# Wafer rotation in an exponentially depleting stream: limits and scaling

A wafer of radius $R$ spins about its centre while gas flows across it along $+x$. The origin $x=0$ is the wafer centre. The static growth rate, in the frame of the reactor, is

$$g(x)=G_c\,e^{-x/L},$$

where $G_c$ is the rate at the centre and $L$ is the depletion length. The premises are:

- $g$ is steady and does not depend on the coordinate across the flow.
- Rotation at constant angular speed $\Omega$ leaves $g(x)$ unchanged.
- A point on the wafer grows at the rate $g$ of the place where it happens to be.

The setting is an InP wafer of diameter 100 mm with $L=$ 200 mm, so that $a\equiv R/L=$ 0.250. In this model the material enters through $G_c$ and $L$ alone.

## Dimensional analysis

Let $G$ be the layer thickness divided by the growth time $t$. It can depend on $G_c$, $L$, the radius $r$, $\Omega$, $t$ and the starting angle $\varphi$ of the point. Six of the seven quantities, $G$ included, carry dimensions built from length and time. They form four groups: $G/G_c$, $r/L$, $\Omega t$ and $G_ct/L$. The last group drops out, because $G$ is a time average of $g$ and is therefore proportional to $G_c$. Hence

$$\frac{G}{G_c}=F(\rho,N,\varphi),\qquad \rho=\frac rL,\qquad N=\frac{\Omega t}{2\pi}.$$

Two parameters control the uniformity: the radius in depletion lengths, $\rho$, and the number of turns, $N$.

## Whole turns: the Bessel profile

A point at radius $r$ has $x=r\cos\theta$, and $\theta$ advances uniformly in time. Over a whole number of turns the starting angle drops out:

$$\frac{G(r)}{G_c}=\frac1{2\pi}\int_0^{2\pi}e^{-\rho\cos\theta}\,d\theta=I_0(\rho).$$

This integral is the modified Bessel function of order zero. Its derivative is $I_0'=I_1$.

### Small radius, $\rho\ll1$

Expand the exponential. Odd powers of $\cos\theta$ average to zero, so the linear gradient cancels. With $\langle\cos^2\theta\rangle=1/2$ and $\langle\cos^4\theta\rangle=3/8$,

$$I_0(\rho)=1+\frac{\rho^2}{4}+\frac{\rho^4}{64}+\dots$$

The edge excess over the centre is therefore

$$E\equiv I_0(a)-1=\frac{R^2}{4L^2}\left(1+\frac{R^2}{16L^2}+\dots\right).$$

What survives rotation is the curvature of the static profile. All terms of the series are positive, so the quadratic estimate lies below the full excess. At fixed $L$ the leading excess grows as the square of the wafer diameter.

### Large radius, $\rho\gg1$

Measure the angle from the upstream direction, $u=\theta-\pi$, and put $s=1-\cos u$:

$$I_0(\rho)=\frac{e^{\rho}}{\pi}\int_0^2\frac{e^{-\rho s}}{\sqrt{s(2-s)}}\,ds.$$

Small $s$ dominates. There $1/\sqrt{s(2-s)}=(2s)^{-1/2}(1+s/4+\dots)$, and integration term by term (Watson's lemma) gives

$$I_0(\rho)\simeq\frac{e^{\rho}}{\sqrt{2\pi\rho}}\left(1+\frac1{8\rho}+\dots\right).$$

The factor $e^\rho$ is the static rate at the most upstream point of the orbit. The factor $1/\sqrt{2\pi\rho}$ is the effective fraction of a turn spent there.

### Crossover in radius

The logarithmic slope of the profile separates the regimes:

$$L\,\frac{d\ln G}{dr}=\frac{I_1(\rho)}{I_0(\rho)}\simeq
\begin{cases}\dfrac{\rho}{2}\left(1-\dfrac{\rho^2}{8}\right), & \rho\ll1\\[2mm] 1-\dfrac1{2\rho}, & \rho\gg1.\end{cases}$$

The first line follows from the series. For the second, $I_1$ has the same integral as $I_0$ with an extra factor $1-s$, and the weighted mean of $s$ is $1/(2\rho)$ at leading order. The leading forms $\rho/2$ and $1$ meet at $\rho=2$, so the crossover radius is

$$r_\times=2L.$$

For the setting $r_\times=$ 400 mm, while the wafer edge is at 50 mm. A stricter mark is the radius at which the full excess exceeds the quadratic estimate by 10 %. It lies at $\rho=$ 1.24, or 248 mm.

## Wafer mean

Rotation moves growth around each circle but leaves the average over the circle unchanged. The area mean is thus the same for the static and the rotated wafer:

$$\frac{\bar G}{G_c}=\frac{2}{R^2}\int_0^R I_0(r/L)\,r\,dr=\frac{2I_1(a)}{a}=1+\frac{a^2}{8}+\frac{a^4}{192}+\dots$$

The ratio of edge to mean is $aI_0(a)/[2I_1(a)]$. It tends to $1+a^2/8$ for small $a$ and to $a/2+1/4$ for large $a$. The leading forms $1$ and $a/2$ again meet at $a=2$. At small $a$ the centre lies $a^2/8$ below the mean and the edge $a^2/8$ above it, so the choice of reference changes a quoted edge deviation by a factor of two.

## What rotation gains

Without rotation, the difference between the upstream and downstream edges is $S=2\sinh a$ in units of $G_c$. The gain $S/E$ has the limits

$$\frac SE=\frac{2\sinh a}{I_0(a)-1}\simeq
\begin{cases}\dfrac8a\left(1+\dfrac{5a^2}{48}\right), & a\ll1\\[2mm] \sqrt{2\pi a}\left(1-\dfrac1{8a}\right), & a\gg1.\end{cases}$$

The coefficient $5/48$ is $1/6-1/16$, from the corrections to $\sinh a$ and $E$. The gain rises towards both ends, so there is a minimum between them. The leading forms cross at $a=(32/\pi)^{1/3}=$ 2.17. Minimisation of the full ratio over $1\le a\le10$ gives $a=$ 3.13, with a gain of 5.16. The later rise of the gain does not mean good uniformity, since $E$ itself grows exponentially there.

$a=R/L$, the only parameter of the gain, runs along the horizontal axis of the plot, which shows the full ratio $S/E$ and its leading forms $8/a$ and $\sqrt{2\pi a}$ on logarithmic scales. The full curve follows $8/a$ at small $a$ and $\sqrt{2\pi a}$ at large $a$. Between them it passes through a broad minimum at $a=$ 3.13, to the right of the point where the leading forms cross.

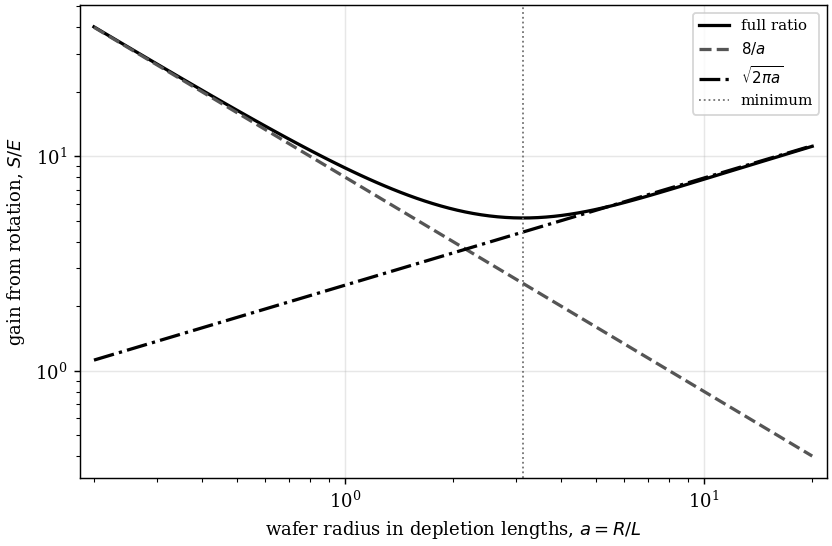

The table keeps the wafer diameter at 100 mm and varies $L$. Rates are in units of $G_c$.

| $L$ (mm) | $a$ | static spread $S$ | full excess $E$ | $a^2/4$ | gain $S/E$ |
|---|---|---|---|---|---|
| 400 | 0.125 | 0.251 | 0.00391 | 0.00391 | 64.1 |
| 200 | 0.250 | 0.505 | 0.0157 | 0.0156 | 32.2 |
| 100 | 0.500 | 1.04 | 0.0635 | 0.0625 | 16.4 |
| 50 | 1 | 2.35 | 0.266 | 0.250 | 8.83 |
| 25 | 2 | 7.25 | 1.28 | 1 | 5.67 |
| 10 | 5 | 148 | 26.2 | 6.25 | 5.66 |

## How many turns are enough

If growth stops after an incomplete turn, the thickness also varies around the wafer.

### Small radius, any number of turns

To first order in $\rho$, average $-\rho\cos\theta$ over an arc of length $2\pi N$ with middle angle $\theta_m$:

$$\frac{G}{G_c}-1\simeq-\rho\cos\theta_m\,\frac{\sin\pi N}{\pi N}.$$

For $N\ll1$ the amplitude is the static one, $\rho\,[1-(\pi N)^2/6]$. For $N\gg1$ it is bounded by $\rho/(\pi N)$. The static value and this envelope meet at $N=1/\pi$. At whole $N$ the term vanishes.

### Any radius

Complete turns contribute $I_0$, so the deviation comes from the remaining partial turn. The difference $e^{\rho\cos u}-I_0(\rho)$ is positive on the single arc $|u|<u_0$, with $\cos u_0=\ln I_0(\rho)/\rho$. Over a full turn it integrates to zero. The largest positive and negative contributions are therefore equal in size, and

$$\left|\frac{G}{G_c}-I_0(\rho)\right|\le\frac{\delta(\rho)}{N},\qquad
\delta(\rho)=\frac1\pi\int_0^{u_0}\left[e^{\rho\cos u}-I_0(\rho)\right]du.$$

The bound is reached when the partial turn covers just the positive arc.

For small $\rho$, $\cos u_0\simeq\rho/4$. The terms of order $\rho^3$ in $\pi\delta$ have the coefficients $-1/32$ (from $\rho\sin u_0$), $1/16$ (from the quadratic term) and $1/9$ (from the cubic term). Hence

$$\delta\simeq\frac\rho\pi\left(1+\frac{41\rho^2}{288}\right).$$

For large $\rho$ the positive arc shrinks as $u_0\simeq\sqrt{\ln(2\pi\rho)/\rho}$ but holds nearly the whole integral of $e^{\rho\cos u}$. Subtracting $I_0$ over this arc gives

$$\frac{\delta}{I_0}\simeq1-\frac1\pi\sqrt{\frac{\ln(2\pi\rho)}{\rho}}.$$

The part of the integral outside the arc is smaller than this correction by a factor of order $1/\ln(2\pi\rho)$.

### Crossover in the number of turns

Let $N_\times$ be the number of turns at which the bound at the edge equals the radial excess, $N_\times=\delta(a)/E$. Then

$$N_\times\simeq\frac{4L}{\pi R}\left(1+\frac{23a^2}{288}\right)\quad(a\ll1),\qquad N_\times\to1\quad(a\to\infty).$$

The leading forms meet at $a=4/\pi$. Below $N_\times$ the worst partial turn can outweigh the Bessel profile. Above it, the radial excess is the larger of the two. For $a\ll1$, a longer depletion length lowers both errors, but the azimuthal one falls as $1/L$ and the radial one as $1/L^2$. More turns are then needed before the radial profile dominates.

## Numbers for the setting

| Quantity | Value |
|---|---|
| Static rate at upstream edge, $e^{a}$ | 1.28 |
| Static rate at downstream edge, $e^{-a}$ | 0.779 |
| Edge excess with rotation, $I_0(a)-1$ | 1.57 % |
| Quadratic estimate, $R^2/(4L^2)$ | 1.56 % |
| Area mean over centre, $2I_1(a)/a-1$ | 0.783 % |
| Gain, $S/E$ | 32.2 |
| Turns at crossover, $N_\times$ | 5.12 |

**Tolerance.** Suppose the edge excess may be at most $\varepsilon=$ 1 %. Inverting $\varepsilon=a^2/4+a^4/64$ gives

$$a_{\max}\simeq2\sqrt\varepsilon\left(1-\frac\varepsilon8\right).$$

The full condition $I_0(a_{\max})-1=\varepsilon$ requires $L\ge$ 250 mm for this wafer. The given depletion length does not meet it. At the given $L$, the largest diameter that does is 79.9 mm.

**Rotation speed.** Take a layer that is 10 nm thick at the centre and an assumed centre rate of 0.5 nm/s. Growth lasts 20 s. To complete $N_\times$ turns in that time, the wafer must make 0.256 turns per second. At fixed $a$ this speed scales as $G_c$ divided by the layer thickness, so at a given $G_c$ the thinnest layer sets the demand.